# Developer depletion beside a large open pad

A static puddle of developer covers a wafer. An open pad of exposed novolac resist, 5 mm wide, consumes developer, and a group of test lines starts at the pad's edge. The goal is the loss of developer concentration that the pad causes at the lines. Each **Predict** is a place to stop and write down the next step before reading on.

## The model and the result

Let $x$ run across the pad edge, with the pad at $x<0$ and the test lines at $x>0$. Let $z$ be the height above the wafer. The premises are:

- The developer is stagnant in $0<z<d$ and moves by diffusion with constant diffusivity $D$.
- At $z=d$ the concentration is fixed at $c_0$.
- The wafer surface is the flat plane $z=0$, and nothing varies along the edge.
- The pad consumes a uniform flux $J$ (amount per area and time). The flux into the test-line region is set to zero.
- The state is quasi-steady: the time derivative in the diffusion equation is dropped.
- The pad is first taken to fill the half-plane $x<0$. Its finite width is restored at the end.

Define the depletion $u(x,z)=c_0-c(x,z)$.

**Predict.** Which equation and which boundary conditions does $u$ obey? Take care with the sign at the wafer.

The flux of developer towards the wafer is $D\,\partial c/\partial z$, and it equals $J$ on the pad. Since $\partial u/\partial z=-\partial c/\partial z$,

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}=0,\qquad u(x,d)=0,$$

$$\left.\frac{\partial u}{\partial z}\right|_{z=0}=\begin{cases}-J/D, & x<0,\\ 0, & x>0,\end{cases}$$

and $u$ is bounded. The result to be derived is the depletion at the wafer surface for $x\ge 0$:

$$\boxed{u(x,0)=\frac{4Jd}{\pi^2D}\sum_{m=0}^{\infty}\frac{e^{-(2m+1)\pi x/(2d)}}{(2m+1)^2},\qquad u(0,0)=\frac{Jd}{2D}}$$

### Why there is one solution

Suppose two bounded solutions exist, and let $w$ be their difference. Then $w$ is harmonic, $w=0$ at $z=d$, and $\partial w/\partial z=0$ at $z=0$ for $x\neq0$. Reflect $w$ evenly through $z=0$. The edge point becomes an isolated singularity of a bounded harmonic function, so it is removable, and the no-flux condition holds there too.

With $k_m=(2m+1)\pi/(2d)$, define $b_m(x)=\int_0^d w\cos(k_mz)\,dz$. Two integrations by parts in $z$ leave no boundary terms, because $\partial w/\partial z$ and $\sin k_mz$ vanish at $z=0$ while $w$ and $\cos k_mz$ vanish at $z=d$. Hence $b_m''=k_m^2b_m$. A solution bounded for all $x$ is $b_m=0$. The functions $\cos k_mz$ are complete on $0<z<d$, so $w=0$. Any bounded function that meets the conditions is therefore the solution, whichever route finds it.

## Route 1: join two sets of modes

### The side without consumption

**Predict.** For $x>0$, try $u=X(x)Z(z)$. Which functions $Z$ satisfy both faces of the layer?

Separation gives $Z''=-k^2Z$ and $X''=k^2X$. The condition $Z'(0)=0$ selects $Z=\cos kz$, and $Z(d)=0$ requires $\cos kd=0$. The positive roots are

$$k_m=\frac{(2m+1)\pi}{2d},\qquad m=0,1,2,\dots$$

A separation constant of the other sign gives $\cosh$, which has no zero at $z=d$. A zero constant gives a uniform $Z$, which must then vanish. Boundedness selects the decaying exponential, so

$$u=\sum_{m\ge0}A_m\cos(k_mz)\,e^{-k_mx},\qquad x>0.$$

### The side with consumption

**Predict.** For $x<0$ the wafer condition is not homogeneous. What simple function can be subtracted to make it so?

The function $U(z)=J(d-z)/D$ is harmonic, vanishes at $z=d$ and has slope $-J/D$. The remainder $u-U$ obeys the same homogeneous conditions as on the other side, and it must stay bounded as $x\to-\infty$. Thus

$$u=\frac{J(d-z)}{D}+\sum_{m\ge0}B_m\cos(k_mz)\,e^{k_mx},\qquad x<0.$$

### The join

Concentration and lateral flux must both be continuous across $x=0$ inside the liquid.

**Predict.** What does continuity of the lateral flux say about $A_m$ and $B_m$?

The slopes in $x$ are $-k_mA_m$ from the right and $k_mB_m$ from the left, mode by mode. Hence $B_m=-A_m$. Continuity of $u$ then reads

$$\frac{J(d-z)}{D}=2\sum_{m\ge0}A_m\cos(k_mz).$$

Multiply by $\cos k_mz$ and integrate over the layer. The modes are orthogonal, and each has $\int_0^d\cos^2(k_mz)\,dz=d/2$, so

$$A_m=\frac{J}{Dd}\int_0^d(d-z)\cos(k_mz)\,dz.$$

One integration by parts gives

$$\int_0^d(d-z)\cos(k_mz)\,dz=\left[\frac{(d-z)\sin k_mz}{k_m}\right]_0^d+\frac1{k_m}\int_0^d\sin(k_mz)\,dz.$$

The bracket vanishes at both ends. The last term is $(1-\cos k_md)/k_m^2=1/k_m^2$. Therefore

$$A_m=\frac{J}{Dd\,k_m^2}=\frac{4Jd}{\pi^2D(2m+1)^2}.$$

Setting $z=0$ in the expansion for $x>0$ gives the boxed series.

The slope series at the join is proportional to $\sum\cos(k_mz)/(2m+1)$. It converges for $0<z\le d$ by Dirichlet's test, and Abel's theorem identifies it with the limit of the slopes from either side. The join therefore holds throughout the liquid. The coefficients $A_m$ fall as $1/(2m+1)^2$, so $u$ is bounded, as uniqueness requires.

### The edge

**Predict.** Can the edge value be found without looking up a sum?

Set $z=0$ in the matching equation. The function $d-z$, continued evenly through $z=0$ and oddly through $z=d$, is a continuous triangle wave, so its series converges to it at $z=0$. This gives $Jd/D=2\sum A_m$. The edge depletion is $\sum A_m$, hence

$$u(0,0)=\frac{Jd}{2D}.$$

The same equation supplies $\sum_{m\ge0}1/(2m+1)^2=\pi^2/8$.

Since $B_m=-A_m$, the surface depletion at a distance $x$ inside the pad is $Jd/D-u(x,0)$. The two sides of the edge mirror each other about the value $Jd/(2D)$.

## Route 2: add up line sinks

This route does not split the liquid at $x=0$. It finds the depletion due to one narrow line of consuming surface, then adds such lines to build the pad.

### One line sink

Place at $x=0$, $z=0$ a line that consumes one unit of developer per unit time and unit length. Call its depletion $G(x,z)$. A sink of developer is a source of depletion.

**Predict.** The wafer reflects depletion evenly and the top plane reflects it oddly. What pattern of image sources results?

Even reflection at $z=0$ and odd reflection at $z=d$ put images at $z=2nd$ with sign $(-1)^n$, for every integer $n$. Write $\zeta=x+iz$. A function is needed whose logarithm has positive sources at $\zeta=4nid$ and negative ones at $\zeta=(4n+2)id$.

The zeros of $\sinh(\pi\zeta/4d)$ are the first set, and the zeros of $\cosh(\pi\zeta/4d)$ are the second. Their quotient suggests

$$G(x,z)=\frac1{\pi D}\ln\left|\coth\frac{\pi\zeta}{4d}\right|.$$

Using $|\cosh(a+ib)|^2=\sinh^2a+\cos^2b$ and $|\sinh(a+ib)|^2=\sinh^2a+\sin^2b$, this becomes

$$G(x,z)=\frac1{2\pi D}\ln\frac{\cosh(\pi x/2d)+\cos(\pi z/2d)}{\cosh(\pi x/2d)-\cos(\pi z/2d)}.$$

**Predict.** Which properties must be checked before this expression may be used?

1. **Diffusion.** $G$ is the real part of an analytic function divided by $\pi D$, so it is harmonic inside the layer.
2. **Top plane.** At $z=d$ the cosine vanishes, the quotient is 1 and $G=0$.
3. **Wafer.** $G$ depends on $z$ through $\cos(\pi z/2d)$, whose slope vanishes at $z=0$. No flux enters there for $x\ne0$.
4. **Strength.** Near the line, $\coth(\pi\zeta/4d)$ tends to $4d/(\pi\zeta)$. With $r=|\zeta|$, the singular part of $G$ is $-(\ln r)/(\pi D)$. The outflow of depletion through a small half-circle is $-D\,(\partial G/\partial r)\,\pi r=1$.
5. **Far field.** $G\to0$ as $|x|\to\infty$, because the quotient tends to 1.

The source therefore has the correct boundary conditions and unit strength.

### From a line to the pad

**Predict.** A strip of pad of width $ds$ lies at $x'=-s$. What does it add to the depletion at $x\ge0$ on the wafer?

The strip consumes $J\,ds$ per unit length and lies at distance $x+s$. It adds $J\,G(x+s,0)\,ds$. At $z=0$ and $t>0$, $G(t,0)=\ln\coth(\pi t/4d)/(\pi D)$. Summing the strips and setting $t=x+s$ gives

$$u(x,0)=\frac{J}{\pi D}\int_x^\infty\ln\coth\frac{\pi t}{4d}\,dt.$$

The logarithmic singularity at $t=0$ is integrable, and the integrand decays exponentially at large $t$, so the integral is finite for $x\ge0$.

### From the integral to the series

**Predict.** Which substitution turns the logarithm into a power series?

Let $q=e^{-\pi t/(2d)}$. Then $\coth(\pi t/4d)=(1+q)/(1-q)$, and for $0<q<1$

$$\ln\frac{1+q}{1-q}=2\sum_{m\ge0}\frac{q^{2m+1}}{2m+1}.$$

All terms are positive, so the monotone convergence theorem permits integration term by term. Each exponential integrates to

$$\int_x^\infty e^{-(2m+1)\pi t/(2d)}\,dt=\frac{2d}{(2m+1)\pi}\,e^{-(2m+1)\pi x/(2d)}.$$

The prefactors combine as

$$\frac{J}{\pi D}\cdot\frac{2}{2m+1}\cdot\frac{2d}{(2m+1)\pi}=\frac{4Jd}{\pi^2D(2m+1)^2},$$

which is the boxed series again.

### The edge by symmetry

**Predict.** If the whole wafer consumed $J$, what would the surface depletion be, and what share of it comes from one half?

Uniform consumption gives the one-dimensional solution $J(d-z)/D$, with surface value $Jd/D$. Since $G(x,0)$ is even in $x$, the halves $x'<0$ and $x'>0$ contribute equally at $x=0$. One half gives $Jd/(2D)$, without any use of the series.

### What the integral adds

Differentiating the integral gives the lateral gradient at the wafer for $x>0$:

$$\frac{\partial u}{\partial x}=-\frac{J}{\pi D}\ln\coth\frac{\pi x}{4d}.$$

Its magnitude grows without bound as $x\to0$, while $u$ itself stays finite. In this model the profile crosses the edge with a vertical tangent.

## What each route assumes

Both routes use the premises listed at the start: steady diffusion with constant $D$, a flat wafer, a fixed concentration at height $d$, and a prescribed flux $J$.

| Step | Route 1 | Route 2 |
|---|---|---|
| Central idea | Complete set of modes in $z$ | Superposition of line sinks |
| Use of equal $d$ and $D$ on both sides | Same $k_m$ on both sides, hence $B_m=-A_m$ | $G$ depends on the separation $x-x'$ |
| Use of uniform $J$ | Gives the particular solution $J(d-z)/D$ | Lets $J$ leave the integral |
| Condition at the edge | Value and lateral slope are joined | Contained in $G$, with no separate join |
| Origin of the series | Projection on the modes | Expansion of the logarithm |

**Predict.** Suppose the flux is a prescribed, bounded function $J(x')$. Which route needs the smaller change?

In Route 2, $J$ stays inside the integral:

$$u(x,0)=\int_{-\infty}^{\infty}J(x')\,G(x-x',0)\,dx'.$$

In Route 1, the particular solution $J(d-z)/D$ no longer satisfies the wafer condition and must be replaced. If $J$ depended on the local concentration, it would be an unknown in both routes, and neither derivation would apply as written.

## The puddle in numbers

Take a model puddle with assumed values $d$ = 0.1 mm, $D$ = 10⁻⁹ m²/s, $c_0$ = 260 mol/m³ and $J$ = 2.5 × 10⁻⁴ mol/(m² s). The numbers below belong to this model.

Far inside the pad the surface depletion is $Jd/D$ = 25 mol/m³. This is less than $c_0$. Since $G>0$ inside the layer, adding consumption on the other half-plane can only raise $u$, so $u\le J(d-z)/D$ and the concentration stays positive.

Position $x$ across the pad edge is varied in the plot of the surface depletion $u(x,0)$, with the half-plane pad at $x<0$ and with $d$ = 0.1 mm, $D$ = 10⁻⁹ m²/s and $J$ = 2.5 × 10⁻⁴ mol/(m² s) held fixed. The curve is steepest at the edge, where it passes through $Jd/(2D)$ = 12.5 mol/m³. It levels off towards $Jd/D$ inside the pad and falls towards zero among the test lines.

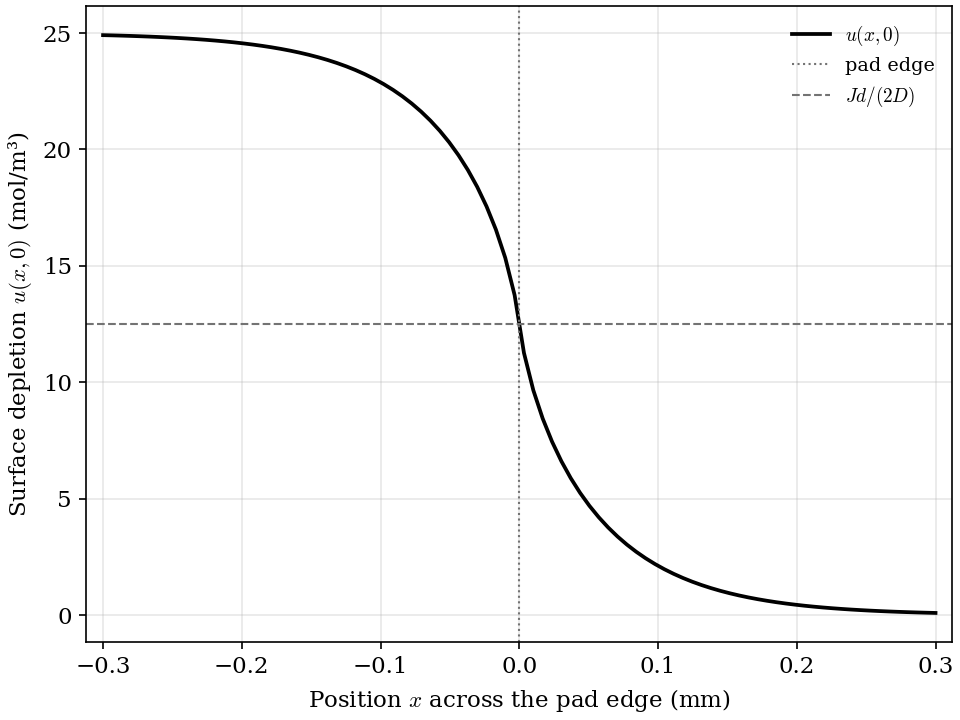

| $x/d$ | $x$ (mm) | Depletion (mol/m³) | Share of $c_0$ (%) |
|---|---|---|---|
| 0 | 0 | 12.5 | 4.81 |
| 1/2 | 0.0500 | 4.74 | 1.82 |
| 1 | 0.1 | 2.12 | 0.814 |
| 2 | 0.200 | 0.438 | 0.168 |
| 3 | 0.300 | 0.0910 | 0.0350 |

### The finite pad

**Predict.** How can two half-planes represent a pad of width $W$?

Subtract a half-plane that ends at $x=-W$ from one that ends at $x=0$. Write $S(x)$ for the boxed series. For $x\ge0$ the finite pad gives

$$u_W(x,0)=S(x)-S(x+W).$$

Each term of $S(x+W)$ is at most $e^{-\pi W/(2d)}$ times the matching term of $S(x)$. The relative correction is therefore at most $e^{-\pi W/(2d)}$ = 7.8 × 10⁻³⁵ for the 5 mm pad.

### A distance for the test lines

**Predict.** How far from the edge must a line lie for the pad's depletion to be no more than a chosen amount $\delta$?

Every exponential in $S(x)$ is at most $e^{-\pi x/(2d)}$, and the remaining sum is $\pi^2/8$. Hence

$$u(x,0)\le\frac{Jd}{2D}\,e^{-\pi x/(2d)}.$$

For $0<\delta<Jd/(2D)$ a sufficient distance is

$$x_\delta=\frac{2d}{\pi}\ln\frac{Jd}{2D\delta}.$$

With $\delta$ set to 0.1 % of $c_0$, this distance is 0.247 mm. The full series gives a depletion of 0.211 mol/m³ there, below the allowed 0.260 mol/m³.